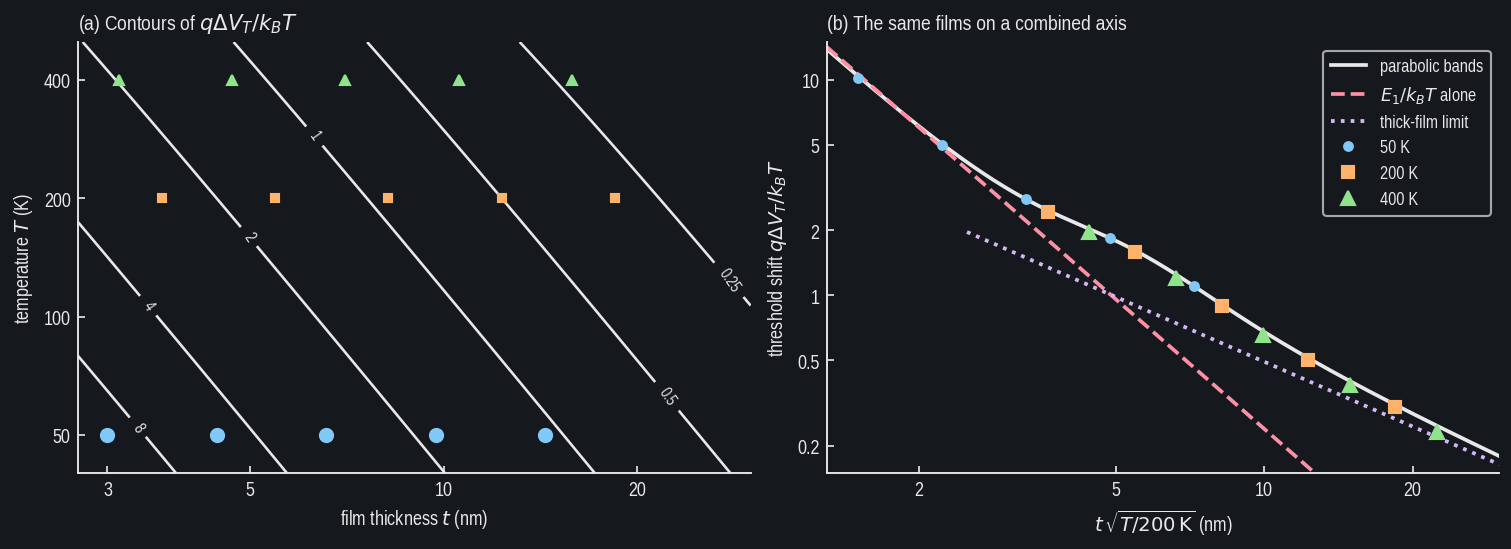

**Exercise.** An undoped film with silicon-like masses lies between two gates. The model has hard walls, a flat potential and few carriers. Confinement raises the threshold voltage by $\Delta V_T$. A 14 nm film is cooled from 400 K to 100 K. Using the white curve in (b), find the factor by which $\Delta V_T$, in millivolts, changes. What would the factor be if the film were so thin that the white and dashed curves coincided at both temperatures?

**Solution.** For parabolic bands, the subband energies scale as $1/t^2$. Measured against $k_BT$, they depend only on $t^2T$, so one curve serves every film.

The position on the combined axis is $14\sqrt{2}\approx19.8$ nm at 400 K and $14/\sqrt{2}\approx9.9$ nm at 100 K. The white curve reads about 0.29 and 0.7 there. With $k_BT/q=34.5$ and $8.62$ mV:

$$\Delta V_T(400\,\mathrm{K})\approx0.29\times34.5\approx10\ \mathrm{mV}$$

$$\Delta V_T(100\,\mathrm{K})\approx0.7\times8.62\approx6\ \mathrm{mV}$$

The factor is about 0.6: the shift falls in millivolts while growing relative to $k_BT$.

On the dashed line, halving the horizontal coordinate quadruples the ratio, exactly offsetting the fourfold drop in $k_BT$. The factor is then 1: $\Delta V_T=E_1/q$, set by the lowest subband energy $E_1$ alone.

The calculation behind this took 0.16 s on one thread of Intel Xeon at 2.3 GHz. The host was shared, so the time is rough.
